CHARGE AND LIFT FORCE ON A CONDUCTING SPHERE TOUCHING AN ELECTRODE

Lecturer: A conducting sphere of radius R rests on a grounded plane plate. Far away the field is uniform, of strength E, and normal to the plate. The sphere then carries the charge Q and feels the force F away from the plate, with

Q = 4πε₀R²E ζ(2),
F = 4πε₀R²E² [ζ(3) + 1/6],

where ζ(p) = Σ 1/nᵖ over n = 1, 2, 3, … The bracket in F equals 1.369.

Student: A solder sphere on a plate in air is my case. What do you idealise?

Lecturer: Sphere and plate are perfect conductors at potential zero, touching at one point. The air has permittivity ε₀ and holds no free charge. Other electrodes are far enough away to leave the distant field uniform.

Put the contact at the origin, the plate at z = 0 and the sphere's centre at z = R. Let E point along +z. I measure length in R, field in E, potential in ER, charge in Q₀ = 4πε₀R²E and force in F₀ = 4πε₀R²E². A charge q then has potential q/r and field q/r², and the applied potential is −z.

COMMON GROUND: CHARGE AND FORCE FROM THE PLATE FIELD

Student: The surfaces meet at a point. How do you know nothing singular hides there?

Lecturer: Write the potential as φ = −z + u. The function u is harmonic, zero on the plate, equal to z ≥ 0 on the sphere, and zero at infinity. The maximum principle gives u ≥ 0. Applied to −φ, it gives −φ ≥ 0. Hence

0 ≤ −φ ≤ z.

Let e(ρ) be the normal field on the plate at distance ρ from the contact. The bounds give 0 ≤ e ≤ 1. In the narrow gap, |φ| is at most the local gap height and vanishes on both walls, so the field there stays bounded. A band closing the gap at ρ = δ has an area of order δ³, and its flux and stress vanish as δ → 0.

Student: Then I can enclose the sphere by the plate and a huge hemisphere?

Lecturer: Yes. Continued as an odd function of z, u has no monopole term, so its field falls as 1/r³ and adds nothing on the hemisphere in the limit. Gauss's law compares the uniform flux through the hemisphere with the flux from the plate:

(A) Q/Q₀ = ½ ∫₀^∞ (1 − e) ρ dρ.

The Maxwell stress is a tension ½ε₀E² along the field. The hemisphere pulls up and the plate pulls down, so

(B) F/F₀ = ¼ ∫₀^∞ (1 − e²) ρ dρ.

The prefactors are 2πε₀/(4πε₀) = ½ and ½ · 2πε₀/(4πε₀) = ¼. Since e ≤ 1, the force cannot point toward the plate.

FIRST DERIVATION: IMAGES

Lecturer: Start with a charge q₁ = 1 and an upward dipole p₁ = 1 at the sphere's centre. On the sphere the dipole potential is z − 1 and the charge potential is 1. Together with −z they give zero.

Student: But that spoils the plate.

Lecturer: Mirror them. A charge q at height h needs −q at −h, and an upward dipole p needs an upward dipole p at −h. These mirror images spoil the sphere, so each needs an image inside it.

A charge q at distance d from the centre has the image −q/d at distance 1/d. Differentiating this rule for an upward dipole p below the sphere gives an upward dipole p/d³ and a charge −p/d², both at distance 1/d.

Suppose the n-th images sit at height 1/n. Their mirror images lie at d = (n + 1)/n from the centre, and the next images lie at height 1 − n/(n + 1) = 1/(n + 1). So the heights are 1/n throughout, and

pₙ₊₁ = pₙ [n/(n + 1)]³,
qₙ₊₁ = qₙ n/(n + 1) − pₙ [n/(n + 1)]².

The first line gives pₙ = 1/n³. Insert it in the second and multiply by n + 1:

(n + 1)qₙ₊₁ = nqₙ − 1/[n(n + 1)] = nqₙ − 1/n + 1/(n + 1).

Since q₁ = 1, this gives nqₙ = 1/n, so qₙ = 1/n².

Student: You never finish. Why should the infinite list solve the problem?

Lecturer: Stop after N pairs. The plate is at zero. On the sphere the last mirror pair is left uncompensated, at a distance of at least 1/N. Its potential is at most NqN + N²pN = 1/N + 1/N in size. By the maximum principle the error has the same bound everywhere outside, and it vanishes as N → ∞. The plate field therefore converges at every ρ > 0.

On the plate, the n-th charge and its mirror give −2/(1 + n²ρ²)^(3/2). The two dipoles give 2(2 − n²ρ²)/(1 + n²ρ²)^(5/2). Adding them,

e(ρ) = 1 + 2 Σ g(nρ), n from 1 to ∞,
g(x) = (1 − 2x²)/(1 + x²)^(5/2) = G′(x),
G(x) = x/(1 + x²)^(3/2).

Integration by parts gives ∫₀^∞ x g dx = −∫₀^∞ G dx = −1. Each term of the series in (A) then contributes 1/n². The integrals of |g(nρ)|ρ also scale as 1/n², so sum and integral may be exchanged:

Q/Q₀ = Σ 1/n² = ζ(2).

Student: For the force I would add the Coulomb forces on the inner images.

Lecturer: Do it for N pairs. The uniform field gives Σqₙ. For inner image n and mirror image m, the separation is d = 1/n + 1/m, and the upward force is

−qₙqₘ/d² + 2(qₙpₘ + pₙqₘ)/d³ − 6pₙpₘ/d⁴
= 1/(m + n)² − 6mn/(m + n)⁴.

Student: I group by k = m + n. There are k − 1 pairs, and Σ n(k − n) = k(k² − 1)/6. Each k gives

(k − 1)/k² − (k² − 1)/k³ = −1/k² + 1/k³.

From k = 2 up, that sums to ζ(3) − ζ(2). With ζ(2) from the uniform field, the force is ζ(3). Your 1/6 is gone!

Lecturer: The double sum does not converge absolutely, so its value depends on the order. N pairs means the square m, n ≤ N. You summed the triangle m + n ≤ N. The missing corner has m + n > N. With x = m/N and y = n/N, its sum tends to

∫₀¹ dx ∫ from 1−x to 1 dy [1/(x + y)² − 6xy/(x + y)⁴]
= ∫₀¹ [(x − 1)/(1 + x)³ + 1 − 3x + 2x²] dx
= −1/4 + 1/6 = −1/12.

The force FN on N images therefore obeys FN/F₀ → ζ(3) − 1/12.

Student: That is worse. Now you have lost even more.

Lecturer: The potential converges uniformly, but the stress near the contact does not. By (B), with eN the plate field of N pairs,

(F − FN)/F₀ = ¼ ∫₀^∞ (eN² − e²) ρ dρ.

The omitted terms give eN − e = −2 Σ g(nρ), with n > N. Replace this sum by its integral over n. Since G vanishes at infinity,

eN − e = (2/ρ) G(Nρ) + r = 2(1 + x²)^(−3/2) N + r, x = Nρ.

The remainder r is at most twice V(x) in size, where V(x) is the total variation of g beyond x. This V is bounded and falls as 1/x³.

Stopping after N pairs replaces the plate field e by eN, and both are plotted here against the distance ρ from the contact, for N = 2, 4 and 8. As N grows, the peak of eN at the contact becomes taller and narrower, while the true field e goes to zero there.

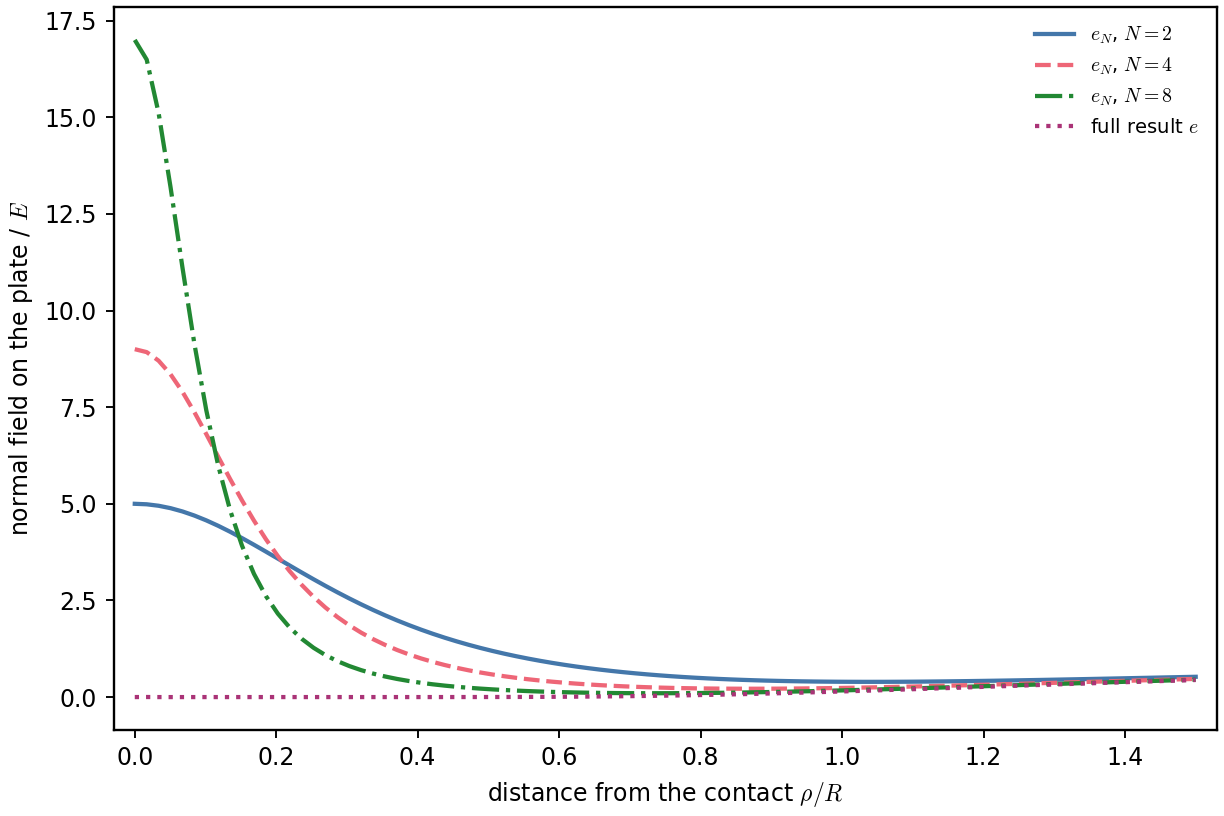

Student: So the false field grows like N on a patch of radius 1/N. Its square times the area stays finite.

Lecturer: That is the missing force. The main term gives

¼ ∫₀^∞ 4N²/(1 + x²)³ · x dx/N² = ∫₀^∞ x/(1 + x²)³ dx = 1/4.

The rest vanishes. The weighted integral of r² is at most (4/N²)∫V²x dx. The Cauchy–Schwarz inequality then removes the product of r with the main term. The cross term with e, where 0 ≤ e ≤ 1, is of order 1/N. Thus

F/F₀ = ζ(3) − 1/12 + 1/4 = ζ(3) + 1/6.

SECOND DERIVATION: INVERSION TO A SLAB

Student: I distrust a result that needed a repair. Can you get it without images?

Lecturer: Invert space about the contact: r′ = r/r², where r is the position vector in the numerator and r² its squared length. The plate maps to z′ = 0. The sphere r² = 2z maps to the plane z′ = ½. The space outside the sphere becomes the slab 0 < z′ < ½.

By Kelvin's theorem, u = v/r with v harmonic in the slab. On the plate v = 0. On the sphere u = z, so v = rz = z′/r′³. With s the distance from the axis in the slab,

v = ½/(s² + ¼)^(3/2) at z′ = ½.

Student: And near the contact, which you sent to infinity?

Lecturer: There 0 ≤ u ≤ z gives 0 ≤ v ≤ rz, so v tends to zero. The point at infinity went to the origin, where v is also bounded. A bounded v is fixed by its values on the two planes.

Use the Hankel integral, valid for b > 0,

∫₀^∞ k e^(−kb) J₀(ks) dk = b/(s² + b²)^(3/2).

With b = ½, the solution is

v = ∫₀^∞ k e^(−k/2) [sinh(kz′)/sinh(k/2)] J₀(ks) dk.

Its slope ∂v/∂z′ on the plate is twice W(s), where

W(s) = ∫₀^∞ k²/(eᵏ − 1) J₀(ks) dk.

On the plate s = 1/ρ, and near it z′ = z/ρ² to first order. Hence ∂u/∂z = (2/ρ³) W and

e = 1 − 2s³W(s).

Since 0 ≤ e ≤ 1, we have 0 ≤ W ≤ 1/(2s³), so W is integrable at large s.

Student: Then the charge follows from (A), with ρ dρ replaced by ds/s³.

Lecturer: It becomes ∫₀^∞ W ds. Insert a factor e^(−εs), use ∫₀^∞ e^(−εs) J₀(ks) ds = 1/√(k² + ε²), and let ε → 0:

Q/Q₀ = ∫₀^∞ k/(eᵏ − 1) dk = Σ ∫₀^∞ k e^(−nk) dk = ζ(2).

For the force, 1 − e² = 4s³W − 4s⁶W². Equation (B) becomes

F/F₀ = ∫₀^∞ W ds − ∫₀^∞ s³W² ds = ζ(2) − K.

Student: K is the square of an oscillating integral. How do you get a closed form?

Lecturer: By Parseval's theorem. Set a(k) = k/(eᵏ − 1). Integrating W by parts gives

sW(s) = −∫₀^∞ a′(k) J₁(ks) k dk.

So sW is, up to sign, the first-order Hankel transform of a′, and

K = ∫₀^∞ (sW)² s ds = ∫₀^∞ k [a′(k)]² dk.

Student: Let me try. With b(k) = 1/(eᵏ − 1), a = kb and a′ = b + kb′. So

k a′² = kb² + 2k²bb′ + k³b′² = (k²b²)′ − kb² + k³b′².

The boundary term is −1, because kb → 1 at k = 0. But the last two terms each diverge as 1/k.

Lecturer: Keep them together. From b′ = −b − b² follow

b² = −b − b′ and b′² = (b′ − b‴)/6.

Therefore

K = −1 + ∫₀^∞ [kb + k³b′/6 + kb′ − k³b‴/6] dk.

The first term gives ζ(2). The second gives −½∫k²b dk = −ζ(3). The last two combine into a derivative:

kb′ − k³b‴/6 = d/dk [k²b′/2 − k³b″/6].

At infinity the bracket vanishes. At k → 0, b behaves as 1/k, so k²b′ → −1 and k³b″ → 2. The bracket tends to −1/2 − 1/3 = −5/6, and the integral is +5/6. Thus

K = −1 + ζ(2) − ζ(3) + 5/6 = ζ(2) − ζ(3) − 1/6.

Student: And ζ(2) − K = ζ(3) + 1/6. No repair this time.

Lecturer: Here both integrals converge absolutely, so no order of summation enters.

THE SPHERE ON THE PLATE

Student: Now give me numbers for my sphere.

Lecturer: Take a diameter of 50 µm, so R = 25 µm, and a field of 10⁶ V/m. The model gives Q = 1.14 × 10⁻¹³ C and F = 9.52 × 10⁻⁸ N.

Student: Why not multiply Q by E?

Lecturer: That gives 1.14 × 10⁻⁷ N. The ratio F/(QE) is [ζ(3) + 1/6]/ζ(2) = 0.832. The remainder is the net attraction between the charged sphere and the charge it induces on the plate.

Student: Does the sphere leave?

Lecturer: Assume a density of 8000 kg/m³ and an adhesion force of 5 × 10⁻⁸ N. With gravity of 9.81 m/s² pressing it onto a horizontal plate, its weight is 5.14 × 10⁻⁹ N. Lift-off requires F to exceed weight plus adhesion. Since F grows as E², the threshold is

E = √{(weight + adhesion)/(4πε₀R² [ζ(3) + 1/6])} = 7.61 × 10⁵ V/m.

The given field is above this threshold, so this model sphere leaves. The threshold depends on the assumed density and adhesion.

Student: What if I reverse the field?

Lecturer: Q changes sign and F does not, because F contains E².

WHAT EACH ROUTE ASSUMES

Student: Which premises do the routes share?

Lecturer: Both take a perfectly conducting sphere and plane at equal potential, point contact, charge-free surroundings of permittivity ε₀, and a uniform distant field. Both use electrostatics, the maximum principle and the Maxwell stress.

The image route also takes the image rule for a point charge outside a grounded sphere. It gets the force from Coulomb forces between images, and it needs the limit N → ∞ taken together with the contact stress.

The inversion route instead takes Kelvin's theorem, the Hankel representation in a slab and Parseval's theorem. It needs the surfaces to touch, because inversion about their common point is what turns both into parallel planes.